# Reverse-charge ratio for equal net growth at mouth and floor

**Student:** A reverse pulse dissolves metal at the mouth of the via, but it also dissolves metal at the floor. If the floor is already behind, how can taking metal away from both places let it catch up?

**Lecturer:** By taking away a smaller share at the floor. To see how much smaller it must be, we count charge. One cycle has a forward phase, which deposits metal, followed by a reverse phase, which dissolves some of it. At a given place on the surface, let $j(t)$ be the local current density, positive for deposition. Define two positive charges per unit area:

$$Q_f=\int_{\text{forward}} j\,dt,\qquad Q_r=\int_{\text{reverse}} |j|\,dt .$$

A superscript $m$ marks the mouth, meaning the top edge of the side wall, and $b$ marks the floor. Three ratios describe the cycle:

$$s_f=\frac{Q_f^b}{Q_f^m},\qquad s_r=\frac{Q_r^b}{Q_r^m},\qquad q=\frac{Q_r^m}{Q_f^m}.$$

The first two compare floor with mouth within one phase. The third compares the two phases at the mouth. I take $s_f$ and $s_r$ as positive.

**Student:** You count charge, but I care about metal. Why may I swap one for the other?

**Lecturer:** Faraday's law permits it under two premises. First, all the current at the surface drives one reaction, $\mathrm{M}^{n+}+n\,e^-\rightleftharpoons \mathrm{M}$, forward in one phase and backward in the other. Second, the metal has the same molar volume $V_m$ everywhere. Call $G$ the net volume of metal gained per unit area in one cycle. Then

$$G=\frac{V_m}{nF}\,(Q_f-Q_r).$$

The prefactor is the same at mouth and floor and in both phases, so it cancels from any ratio of growths.

**Student:** Volume per area is not quite thickness on a curved wall.

**Lecturer:** Correct, and the difference can be written down. A layer of thickness $h$ inside a cylinder of radius $R$ has the volume per original wall area

$$\frac{\pi R^2-\pi(R-h)^2}{2\pi R}=h-\frac{h^2}{2R}.$$

This divided by $h$ tends to 1 as $h/R\to0$. So $G$ is the thickness gained on the flat floor, and on the wall it is the thickness in the thin-layer limit. "Equal net growth" will mean equal $G$.

## The growth ratio

**Student:** Then let me write the two growths. At the mouth the forward charge is $Q_f^m$ and the reverse charge is $qQ_f^m$. At the floor I multiply each by its own ratio.

**Lecturer:** Do that, and keep the factors separate.

**Student:** I get

$$G^m=\frac{V_mQ_f^m}{nF}(1-q),\qquad G^b=\frac{V_mQ_f^m}{nF}(s_f-q\,s_r).$$

For $q\neq1$ I may divide:

$$\rho(q)=\frac{G^b}{G^m}=\frac{s_f-q\,s_r}{1-q}.$$

**Lecturer:** Now set $\rho=1$ and multiply by $1-q$:

$$s_f-q\,s_r=1-q .$$

Collect the terms in $q$ on the left:

$$q\,(1-s_r)=1-s_f .$$

If $s_r\neq1$, division gives the balancing ratio

$$\boxed{\,q^*=\frac{1-s_f}{1-s_r}\,}$$

The numerator is the floor's shortfall in deposition, as a fraction of the mouth's forward charge. The factor $1-s_r$ is how much less the floor loses than the mouth, per unit of reverse charge at the mouth. Their quotient is the reverse charge that makes up the shortfall.

## When is the balance a growing film?

**Student:** A ratio of one doesn't convince me. Two surfaces that both lose metal at the same rate also have a ratio of one.

**Lecturer:** That is why the sign needs its own test. Insert $q^*$ into the mouth's growth factor:

$$1-q^*=\frac{(1-s_r)-(1-s_f)}{1-s_r}=\frac{s_f-s_r}{1-s_r}.$$

A real reverse phase needs $q^*>0$, and net growth needs $1-q^*>0$. The first condition says that $1-s_f$ and $1-s_r$ have the same sign. That leaves two cases.

- **Both ratios below 1.** Then $1-s_r>0$, and growth requires $s_f>s_r$. Together: $s_r<s_f<1$.
- **Both ratios above 1.** Then $1-s_r<0$, and growth requires $s_f<s_r$. Together: $1<s_f<s_r$.

**Student:** The second case looks like a trick of algebra.

**Lecturer:** Test it with $s_f=3/2$ and $s_r=2$. The formula gives $q^*=1/2$. In units of the mouth's forward charge, the mouth keeps $1-1/2=1/2$, and the floor keeps $3/2-2\cdot 1/2=1/2$. Here deposition favours the floor, and dissolution pulls the floor back. Your via has the opposite problem, a floor that receives less than the mouth. With $s_f<1$ as a premise, the first case remains:

$$s_r<s_f<1 .$$

**Student:** And if dissolution is the more even of the two processes?

**Lecturer:** Take $s_f=1/4$ and $s_r=1/2$. Then $q^*=3/2$. The mouth's balance is $1-3/2=-1/2$, and the floor's is $1/4-3/4=-1/2$. That is your objection in numbers: equal rates, but both are losses. In such a cycle the metal lost beyond the forward deposit would have to come from an earlier layer.

**Student:** You divided by $1-s_r$. What about $s_r=1$?

**Lecturer:** Go back one line, to $q(1-s_r)=1-s_f$. With $s_r=1$ the left side is zero. For $s_f<1$ the right side is not, so no $q$ balances the growth. An equal loss at both places leaves their difference unchanged. If $s_f=1$ as well, every $q$ between 0 and 1 gives equal positive growth. If $s_f=1$ and $s_r\ne1$, then $q^*=0$, and the balance needs no reverse phase.

## More reversal, and what it costs

**Student:** Suppose $s_r<s_f<1$. Why stop at $q^*$? I would like the floor to grow faster than the mouth.

**Lecturer:** The derivative tells you what happens. By the quotient rule,

$$\frac{d\rho}{dq}=\frac{-s_r(1-q)+(s_f-q\,s_r)}{(1-q)^2}=\frac{s_f-s_r}{(1-q)^2}.$$

It is positive for $s_r<s_f$ and $0\le q<1$. So $\rho$ starts at $s_f$ for $q=0$, rises through 1 at $q^*$, and is greater than 1 for $q^*<q<1$. As $q$ approaches 1 from below, the numerator of $\rho$ tends to $s_f-s_r>0$ and the denominator to zero, so $\rho$ grows without bound.

**Student:** So I should go close to $q=1$.

**Lecturer:** Look at what the mouth and floor keep. Their growth factors $1-q$ and $s_f-qs_r$ both fall as $q$ rises. A large $\rho$ near $q=1$ comes from a vanishing denominator, while the floor itself also grows more slowly per cycle. Even at balance there is a price. The charge passed at the mouth in both directions, divided by the net charge kept there, is

$$\frac{1+q^*}{1-q^*}=\frac{(1-s_r)+(1-s_f)}{(1-s_r)-(1-s_f)}=\frac{2-s_f-s_r}{s_f-s_r}.$$

As $s_r$ approaches $s_f$ from below, with $s_f<1$ fixed, this grows without bound. The method lives on the difference between the two ratios.

**Student:** If I lengthen the reverse phase, the ion concentrations in the via may change. Then $s_f$ and $s_r$ may change too, and your formula chases its own tail.

**Lecturer:** Then write the dependence openly. The step before division becomes

$$q\,[1-s_r(q)]=1-s_f(q),$$

which is an equation to be solved for $q$. The boxed expression is its solution when the two ratios inserted are those that hold at the balancing cycle. I shall take that as a premise for the numbers: $s_f$ and $s_r$ belong to the cycle being used.

## The wall between the two ends

**Student:** You have matched two places. The wall between them could still pinch.

**Lecturer:** So describe the wall. At depth $z$ in a via of depth $L$, write the local charges relative to the mouth as

$$s_f(z)=1-(1-s_f)\,\varphi_f(z),\qquad s_r(z)=1-(1-s_r)\,\varphi_r(z),$$

where both shape functions are 0 at $z=0$ and 1 at $z=L$. The growth factor at depth $z$ is $s_f(z)-q^*s_r(z)$. Use $q^*(1-s_r)=1-s_f$:

$$s_f(z)-q^*s_r(z)=(1-q^*)-(1-s_f)\,[\varphi_f(z)-\varphi_r(z)].$$

The first term is the growth factor at the mouth. The second is the local deviation. For $s_f<1$ it vanishes at every depth exactly when $\varphi_f=\varphi_r$.

**Student:** So matching the ends fixes the wall if both processes fall off with the same shape.

**Lecturer:** Yes, even though they fall off by different amounts. If $\varphi_f>\varphi_r$ at some depth, the wall there grows less than the ends. If $\varphi_f<\varphi_r$, it grows more.

## The ratio set at the supply

**Student:** My power supply knows nothing about the mouth. It reports total charge. May I type $q^*$ into it?

**Lecturer:** Not without a conversion. Let the vias stand on a square grid of pitch $p$, and let the flat field between them carry the same charge density as the mouth in each phase. Take the common linear shape $\varphi_f=\varphi_r=z/L$ for a cylindrical via of radius $R$, and a uniform charge density over its floor. For either phase, with floor-to-mouth ratio $s$, the total charge per grid cell is the mouth's charge density times an effective area:

$$A(s)=(p^2-\pi R^2)+2\pi R\int_0^L\left[1-(1-s)\frac zL\right]dz+\pi R^2 s .$$

The integral equals $L(1+s)/2$, so

$$A(s)=p^2-\pi R^2(1-s)+\pi RL(1+s).$$

The ratio of total reverse to total forward charge is therefore

$$q_{\text{cell}}=q\,\frac{A(s_r)}{A(s_f)} .$$

**Student:** Which way does the correction go?

**Lecturer:** The derivative $dA/ds=\pi R^2+\pi RL$ is positive. For $s_r<s_f$ we have $A(s_r)<A(s_f)$, so the supply must be set below $q^*$. There is also a check on the bookkeeping. At balance, field, wall and floor all have the growth factor $1-q^*$, so the net charge must equal that factor times the full geometric area:

$$A(s_f)-q^*A(s_r)=(1-q^*)\,(p^2+2\pi RL).$$

The floor of the via replaces the disc missing from the field, which is why the right side contains $p^2$ without a correction.

## Numerical illustration

**Student:** My via is 50 µm wide and 300 µm deep, with $s_f=$ 0.6 and $s_r=$ 0.3.

**Lecturer:** The order $s_r<s_f<1$ holds, so a growing balance exists. The reverse-charge ratio at the mouth is

$q^*=(1-s_f)/(1-s_r)=$ 0.571.

The share of the forward charge kept at the mouth is $1-q^*=$ 0.429. The charge passed in both directions is 3.67 times the net charge kept there.

The plot below shows the growth factors of mouth and floor against $q$, with $s_f=$ 0.6 and $s_r=$ 0.3 held fixed. The mouth starts higher but falls more steeply, and the two lines cross at $q^*$, where both places still gain metal. Beyond the crossing the floor gains more than the mouth, but both gain less than at balance.

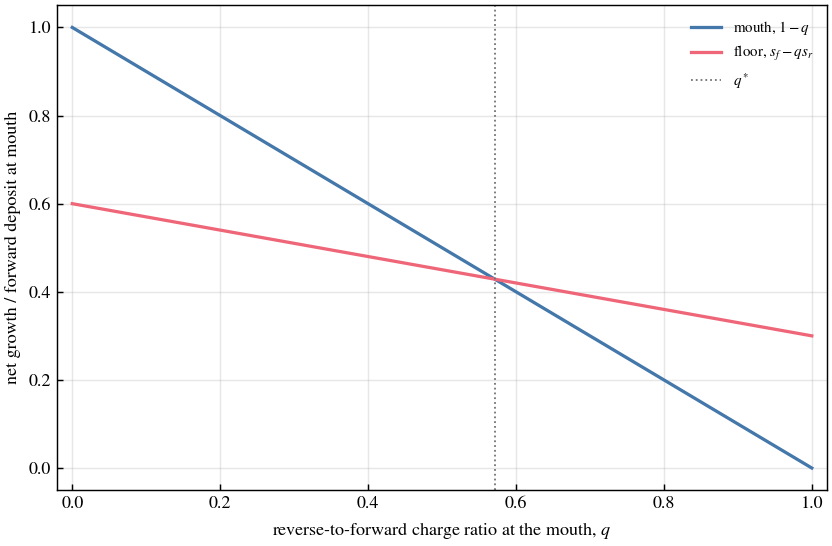

**Student:** I want to see the floor catch up in nanometres.

**Lecturer:** Take a model metal with $n=2$ and an assumed molar volume of 7 cm³/mol. At the mouth, let the forward current density be an assumed 20 mA/cm² for an assumed 100 ms, and the reverse current density an assumed 40 mA/cm². Both are constant during their pulses. The reverse time follows from $q^*=j_rt_r/(j_ft_f)$:

$t_r=q^*j_ft_f/j_r=$ 28.6 ms.

Faraday's law then gives these volumes per unit area in one cycle:

| Place | Deposited (nm) | Dissolved (nm) | Net (nm) |
|---|---:|---:|---:|
| Mouth | 0.725 | 0.415 | 0.311 |
| Floor | 0.435 | 0.124 | 0.311 |

**Student:** The floor receives less, loses less, and ends level with the mouth. What do I set at the supply?

**Lecturer:** For the linear-shape model and an assumed pitch of 150 µm, the total-charge ratio is

$q_{\text{cell}}=q^*A(s_r)/A(s_f)=$ 0.498.

**Student:** And if I had typed in $q^*$ itself?

**Lecturer:** With the same $s_f$ and $s_r$, the ratio at the mouth would have been $q^*A(s_f)/A(s_r)=$ 0.656. Inserted into $\rho(q)$, it gives a floor-to-mouth growth ratio of 1.17 instead of 1. The floor would outgrow the mouth, and the mouth would keep 0.344 of its forward charge instead of 0.429. For equal net growth in this model, the mouth needs $q^*=$ 0.571, and the supply delivers it at $q_{\text{cell}}=$ 0.498.